Peak loss and background floor of a phased array: a wrong attempt and its repair

1. The problem

A silicon nitride phased array has N = 512 emitters in a line, fed through equal-amplitude paths at wavelength λ = 1550 nm. We model it with scalar far fields, identical isotropic emitters, an assumed pitch d = λ/2 and a beam aimed along the normal. At angle θ from the normal, neighbouring emitters differ in propagation phase by ψ = (2πd/λ) sin θ = π sin θ.

Path n, with n = 0, …, N − 1, carries a phase error φₙ. The errors are independent and Gaussian, with mean zero and variance s². Take an assumed path length L = 1 mm and an assumed standard deviation δ = 5.0 × 10⁻⁵ of the effective index averaged along a path. Then s = 2πLδ/λ = 0.203 rad. All results below belong to this model.

The field and power, relative to the error-free peak, are

A(ψ) = (1/N) Σₙ exp(iφₙ + inψ), P(ψ) = |A(ψ)|².

Levels in dB are 10 log₁₀ P, and ⟨…⟩ is an average over chips. Without errors the geometric sum gives the pattern

G(ψ) = sin²(Nψ/2)/[N² sin²(ψ/2)].

It vanishes at ψₖ = 2πk/N for k = ±1, …, ±M, where M = N/2 − 1 = 255. Light in these 2M directions is due to the errors. Write Aₖ and Pₖ for the field and power there, and define the worst spurious sidelobe W of a chip as its largest Pₖ. A search over all angles outside the main lobe includes these directions, so it finds at least W.

The requirement is W ≤ T, with T lying 35 dB below the error-free peak, on a fraction Y₀ = 0.9 of the chips. Does the array meet it?

2. The wrong attempt

This attempt reaches a wrong answer. One of its five numbered lines is false; try to catch it.

The Gaussian average ⟨exp(iqφ)⟩ = exp(−q²s²/2) and independence give

⟨exp(iφₙ − iφₘ)⟩ = exp(−s²) for n ≠ m, and 1 for n = m. (1)

Predict: P is a double sum over n and m. What do its N diagonal terms add to the mean?

Give all N² terms the weight exp(−s²), which rebuilds G. Each diagonal term is then short by [1 − exp(−s²)]/N². Restoring all N of them gives

⟨P(ψ)⟩ = exp(−s²) G(ψ) + B, with B = [1 − exp(−s²)]/N. (2)

The floor B is added at every angle. At the peak G = 1, so

⟨P(0)⟩ = exp(−s²) + [1 − exp(−s²)]/N. (3)

This is 0.960, a loss of 0.178 dB. In the directions ψₖ we have G = 0, so

⟨Pₖ⟩ = B. (4)

The floor is the same in all these directions, so the worst of them lies at the floor:

W = B. (5)

The wrong answer follows: W lies at -41.0 dB, and the array passes with 6.0 dB to spare. Setting B = T even suggests that s could rise to 0.420 rad.

3. The symptom

Predict: if W equalled B, even just on average, what would the pattern of a single chip look like?

By definition W − Pₖ ≥ 0. By (4), its mean is ⟨W⟩ − B. A non-negative quantity with zero mean vanishes with probability one. So ⟨W⟩ = B would force all 2M powers to be equal on almost every chip: random errors would have to produce a background with no speckle.

They do not. The phases φₙ = −nψ₂ give P₂ = 1 and P₁ = 0. By continuity P₂ > P₁ throughout a neighbourhood of these phases, and Gaussian errors fall in that neighbourhood with nonzero probability. Hence ⟨W⟩ > B for any s > 0.

4. The faulty line

Line (5) is false. Lines (1) to (4) average over chips, and that average smooths away bright spots which lie in different directions on different chips. Line (5) exchanges two operations: it takes the largest of the means, whereas the requirement concerns the largest power on each chip. The peak loss and the mean floor stand. To find W we need the distribution of the powers.

5. The mended derivation

Predict: are the 2M fields uncorrelated?

The sum Σₙ exp(2πijn/N) vanishes unless the integer j is a multiple of N. This gives ⟨Aₖ⟩ = 0. Splitting off the diagonal terms as before, with * for the complex conjugate,

⟨Aₖ Aₗ*⟩ = B for l = k, and 0 otherwise. (6)

Without the conjugate, the weights are exp(−s²) off the diagonal and exp(−2s²) on it. The diagonal excess exp(−2s²) − exp(−s²) multiplies a sum that survives for l = −k:

⟨Aₖ Aₗ⟩ = −exp(−s²) B for l = −k, and 0 otherwise. (7)

Mirror directions are therefore correlated, while different directions on one side of the beam are uncorrelated.

Now add a premise: the Aₖ are jointly Gaussian, with moments (6) and (7). Joint Gaussian form holds to first order in the phase errors, where Aₖ = (i/N) Σₙ φₙ exp(inψₖ) is linear in Gaussian variables. The remaining results rest on this premise.

The fields A₁, …, Aₘ with m = M are then independent. Each has the density exp(−|A|²/B)/(πB) in the complex plane. Integrating outside the circle |A|² = tB gives

Prob(Pₖ > tB) = exp(−t). (8)

Predict: how many directions exceed the supposed worst level B?

Put t = 1. On average 2M/e of them do, which is 188 out of 510.

Let W₊ be the largest power on the side k > 0. It stays at or below tB when all M independent powers do, so

Prob(W₊ ≤ tB) = [1 − exp(−t)]^M. (9)

The mean of a non-negative variable is the integral of its probability of exceeding a level. With u = 1 − exp(−t),

⟨W₊⟩/B = ∫₀¹ (1 − u^M)/(1 − u) du = 1 + 1/2 + … + 1/M = H. (10)

The second equality follows by integrating 1 + u + … + u^(M−1) term by term.

Predict: can we include the other side by replacing M with 2M in (9)?

That would need independence, which (7) rules out. Use two bounds instead. First, W ≥ W₊. Second, the probability that at least one direction exceeds tB is at most the sum of the 2M separate probabilities. The yield Y = Prob(W ≤ tB) thus obeys

1 − 2M exp(−t) ≤ Y ≤ [1 − exp(−t)]^M. (11)

The probability that W exceeds tB is at most the smaller of 1 and 2M exp(−t). Integrating this over t ≥ 0 gives ln(2M) + 1, so line (5) is replaced by

H B ≤ ⟨W⟩ ≤ [1 + ln(2M)] B. (12)

6. The size of the error

Predict: does the margin of 6.0 dB survive?

Here H = 6.12 and 1 + ln(2M) = 7.23. The attempt underestimates the mean worst sidelobe by a factor between these two, that is by 7.9 to 8.6 dB. The mean of W lies between -33.2 and -32.5 dB, above the limit.

A constant gap in dB separates the floor B from the two bounds (12) on ⟨W⟩ when all three are plotted against the phase error s at fixed N = 512. At this array's s = 0.203 rad, the limit T lies inside that gap, with the floor below it and both bounds above. The floor alone does not reach T until s = 0.420 rad, the tolerance that the wrong attempt suggested.

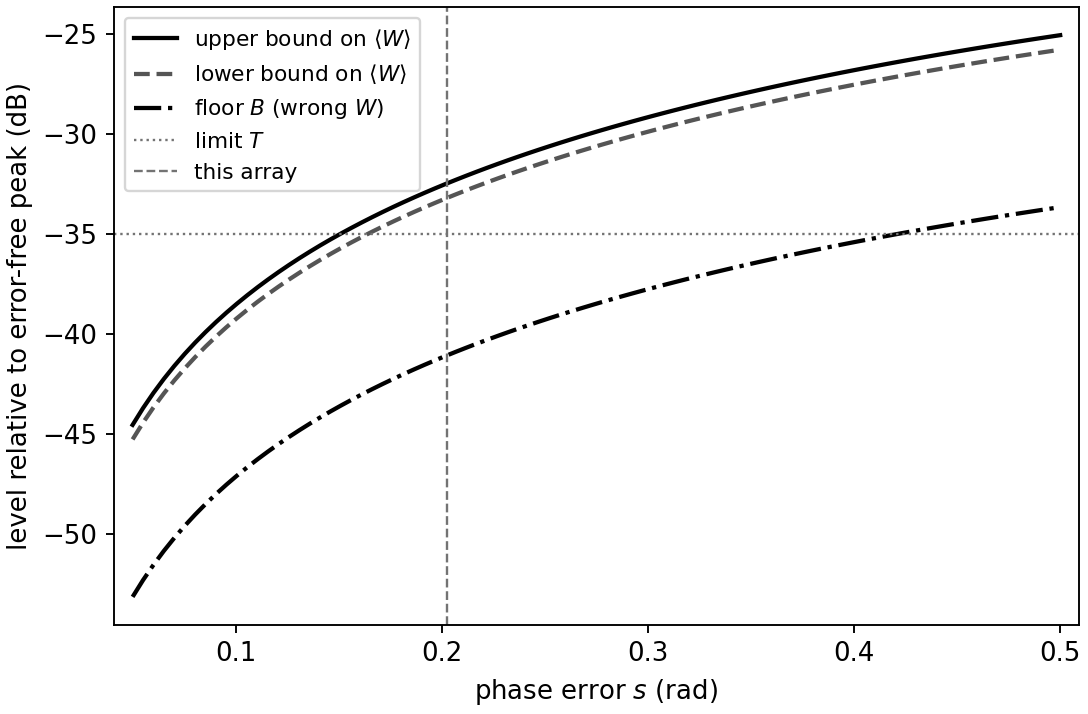

The limit corresponds to t = T/B = 4.02. By (11), at most 1.0% of the chips pass, against the required 90%. The array fails.

To find the phase tolerance, solve B = T/t for s:

s = √[−ln(1 − NT/t)]. (13)

The lower bound in (11) reaches Y₀ at t = ln[2M/(1 − Y₀)] = 8.54, so s ≤ 0.138 rad is sufficient. The upper bound reaches Y₀ at t = −ln(1 − Y₀^(1/M)) = 7.79, so s ≤ 0.145 rad is necessary.

The attempt used t = 1 and allowed 0.420 rad, too much by a factor between 2.9 and 3.0. For the assumed path length, it would accept an index spread δ of 1.04 × 10⁻⁴, whereas the mended sufficient condition is δ ≤ 3.41 × 10⁻⁵.